PASSIVATION FRONT FOR A GAUSSIAN SPREAD OF BARRIERS
Solution key, 20 marks

QUESTION

Pb0 centres, silicon dangling bonds at the interface between Si(100) and its oxide, are passivated by molecular hydrogen. The model has these premises.

• Each centre has a fixed barrier E and reacts independently of the others.
• A centre with barrier E reacts at the rate k0 h exp(−E/kT), where k is Boltzmann's constant and h is the H2 concentration at the interface. The prefactor k0 is the same for all centres.
• T and h are constant, no centre loses its hydrogen again, and all centres are unpassivated at t = 0.
• The barriers follow a Gaussian g(E) with mean E_m and standard deviation s. Interface strain enters the model through a widened s.

Conditions: T = 550 K and t = 3600 s.

Assumed model parameters: E_m = 1.5 eV, s = 0.2 eV, k0 = 10⁻⁷ cm³/s, h = 10¹⁸ cm⁻³, and an initial density of centres of 10¹² cm⁻².

(a) Derive the unpassivated fraction U(t) for s much larger than kT. [12 marks]
(b) Evaluate U after the anneal. [3 marks]
(c) Find the anneal time at which U has fallen to 0.1. [5 marks]

All numerical results below belong to this model.

1. A WRONG ATTEMPT (the answer reached here is false)

The attempt first averages the activation energy:

   ⟨E⟩ = ∫ E g(E) dE = E_m.   (W1)

It then gives all centres this one barrier and writes a single exponential decay:

   U(t) = exp[−k0 h t exp(−E_m/kT)].   (W2)

With the stated parameters the exponent is −6.48, so the attempt reports

   U = 0.00154   (wrong).

Setting (W2) equal to p = 0.1 and solving for the time gives

   t = ln(1/p) exp(E_m/kT)/(k0 h) = 1280 s   (wrong).

2. THE SYMPTOM

A lower bound on U exposes the error without the full average. A centre with barrier E is still unpassivated at time t with probability

   u(E) = exp[−k0 h t exp(−E/kT)].   (1)

This probability increases with E. Every centre with E ≥ E_m + s therefore survives with a probability of at least u(E_m + s). The share of such centres in a Gaussian is (1/2) erfc(1/√2) = 0.159. Dropping all other centres, which contribute nothing negative, leaves

   U ≥ (1/2) erfc(1/√2) u(E_m + s).   (2)

Here u(E_m + s) = 0.909, so U is at least 0.144. The attempt's value of 0.00154 lies below this bound and contradicts the premises.

The form of (W2) carries a second warning: s does not appear in it. According to (W2), a change in the strain-induced spread at fixed E_m would leave U unchanged, whereas the right-hand side of (2) depends on s.

3. THE FAULTY LINE

Line (W1) is a correct statement about the mean barrier. The fault is in (W2), which replaces the mean of a function by the function of the mean:

   ⟨u(E)⟩ is replaced by u(⟨E⟩).

The fraction asked for is the mean of the survival probability,

   U(t) = ∫ g(E) u(E) dE,   (3)

and u is a nonlinear function of E. In the limit s → 0 the Gaussian contracts to one barrier and (3) turns into (W2). In the present model s/kT = 4.22, so the barriers are spread over a range wider than the energy kT that sets the scale of u.

4. THE MENDED DERIVATION

Integrals over E run over the whole real axis. The Gaussian places a share of 3.19 × 10⁻¹⁴ at negative E.

Step 1. Write the survival probability as a step. [2 marks]

Define E0 = kT ln(k0 h t). The product k0 h t has no dimension, so the logarithm is defined. Equation (1) becomes

   u(E) = exp{−exp[−(E − E0)/kT]}.   (4)

This function rises from 0 at low E to 1 at high E. Centres far below E0 are passivated and centres far above it are not.

Step 2. Move the derivative onto the step. [3 marks]

Let F(E) be the share of centres with a barrier above E:

   F(E) = (1/2) erfc[(E − E_m)/(√2 s)],  with F′(E) = −g(E).   (5)

Insert g = −F′ into (3) and integrate by parts. The boundary term F u vanishes at both ends, because u → 0 at low E and F → 0 at high E. Hence

   U = ∫ F(E) w(E) dE,  w(E) = u′(E).   (6)

With x = (E − E0)/kT, differentiation of (4) gives

   w(E) dE = exp(−x − e^(−x)) dx.   (7)

The weight w is positive, and its integral is 1 because u rises from 0 to 1. U is thus the average of F over a weight whose width is set by kT.

Step 3. Find the mean and variance of the weight. [3 marks]

Substitute y = e^(−x). The mean of x is

   ⟨x⟩ = −∫₀^∞ ln y e^(−y) dy = γ,   (8)

where γ = 0.577 is Euler's constant. The second moment is

   ⟨x²⟩ = ∫₀^∞ (ln y)² e^(−y) dy = γ² + π²/6.   (9)

The variance of x is therefore π²/6. In terms of energy, the mean of the weight is

   E_star = kT [ln(k0 h t) + γ],   (10)

and its variance is π²(kT)²/6.

Step 4. Expand F about the mean. [4 marks]

Taylor's theorem gives, with some ξ between E and E_star,

   F(E) = F(E_star) + F′(E_star)(E − E_star) + (1/2) F″(ξ)(E − E_star)².   (11)

On averaging with w, the linear term vanishes because E_star is the mean. To bound the last term, set z = (E − E_m)/s. Then

   F″(E) = z exp(−z²/2)/(√(2π) s²).   (12)

The derivative of z exp(−z²/2) is (1 − z²) exp(−z²/2), so the magnitude of F″ is greatest at z = ±1, where it equals 1/(√(2πe) s²). Combining this with the variance gives

   |U − F(E_star)| ≤ (π²/12)(kT/s)²/√(2πe).   (13)

The bound falls as (kT/s)². For s much larger than kT the result is

   U(t) ≈ (1/2) erfc[(E_star − E_m)/(√2 s)],
   E_star = kT [ln(k0 h t) + γ].   (14)

E_star is the passivation front. At fixed T and h it advances by kT ln 10 for each tenfold increase in time, which here is 0.109 eV. When the front reaches E_m, formula (14) gives U = 1/2.

5. PART (b): THE FRACTION AFTER THE ANNEAL [3 marks]

The front stands at E_star = 1.62 eV, above the mean barrier by 0.580 standard deviations. Formula (14) gives

   U = 0.281.

Numerical integration of (3) gives 0.290. The difference between the two values lies within the bound (13), which is 0.0112 here. The fraction from (14) also satisfies the lower bound of section 2.

6. PART (c): THE ANNEAL TIME [5 marks]

Let z_p be the solution of (1/2) erfc(z_p/√2) = p. For p = 0.1, z_p = 1.28. The front must therefore reach E_m + s z_p. [2 marks]

Solving (10) for the time gives

   t = exp[(E_m + s z_p)/kT − γ]/(k0 h) = 6.96 × 10⁴ s.   (15)
[3 marks]

Numerical integration of (3) at this time gives U = 0.109. Its distance from p lies within the same bound (13), since that bound does not depend on time.

7. SIZE OF THE ERROR

Fraction after 3600 s:
   single barrier (W2), wrong: 0.00154
   passivation front (14): 0.281
   numerical average (3): 0.290

The slip makes the unpassivated fraction too small by a factor of 183 relative to the front formula. For the assumed initial density, the front formula leaves 2.81 × 10¹¹ cm⁻² unpassivated centres, whereas the wrong attempt reports 1.54 × 10⁹ cm⁻². The bound (13) is less than a twentieth of the difference between the two fractions, so the approximation in (14) cannot account for the discrepancy.

How does the unpassivated fraction fall with anneal time when the barriers are spread, compared with the single barrier of the wrong attempt? The plot shows U(t) from (W2), (14) and (3) at T = 550 K, with E_m = 1.5 eV, s = 0.2 eV, k0 = 10⁻⁷ cm³/s and h = 10¹⁸ cm⁻³ held fixed. The single-barrier curve starts above the other two, then drops steeply and crosses the level U = p much earlier, while the front formula and the numerical average stay close together and decline gradually over the whole range.

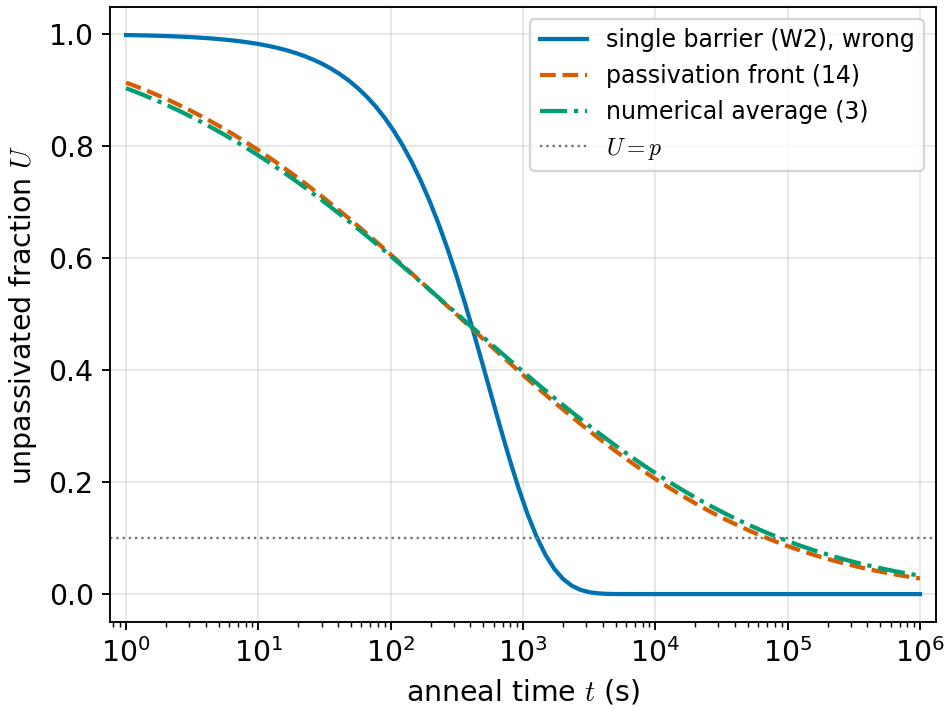

Time to reach U = 0.1:
   single barrier (W2), wrong: 1280 s
   passivation front (15): 6.96 × 10⁴ s

The required time is longer than the attempt's answer by a factor of 54.4. If the anneal is stopped at the wrong time, k0 h t exp(−E_m/kT) equals ln(1/p), and (10) gives

   E_star − E_m = kT [ln ln(1/p) + γ].   (16)

Formula (14) then leaves a fraction of 0.369 unpassivated instead of the intended 0.1.

The effect of strain follows from differentiating (14) with respect to s at fixed E_star and E_m. With z_star = (E_star − E_m)/s,

   ∂U/∂s = z_star exp(−z_star²/2)/(√(2π) s).   (17)

After the anneal of part (b), z_star is positive. A small further widening of the barrier spread at the same mean therefore raises the unpassivated fraction given by (14), while (W2) predicts no change.

MARKING NOTE

An answer that uses (W2) earns no marks for steps 2 to 4 of part (a). In parts (b) and (c), marks are given for values obtained from (14) or from a numerical evaluation of (3).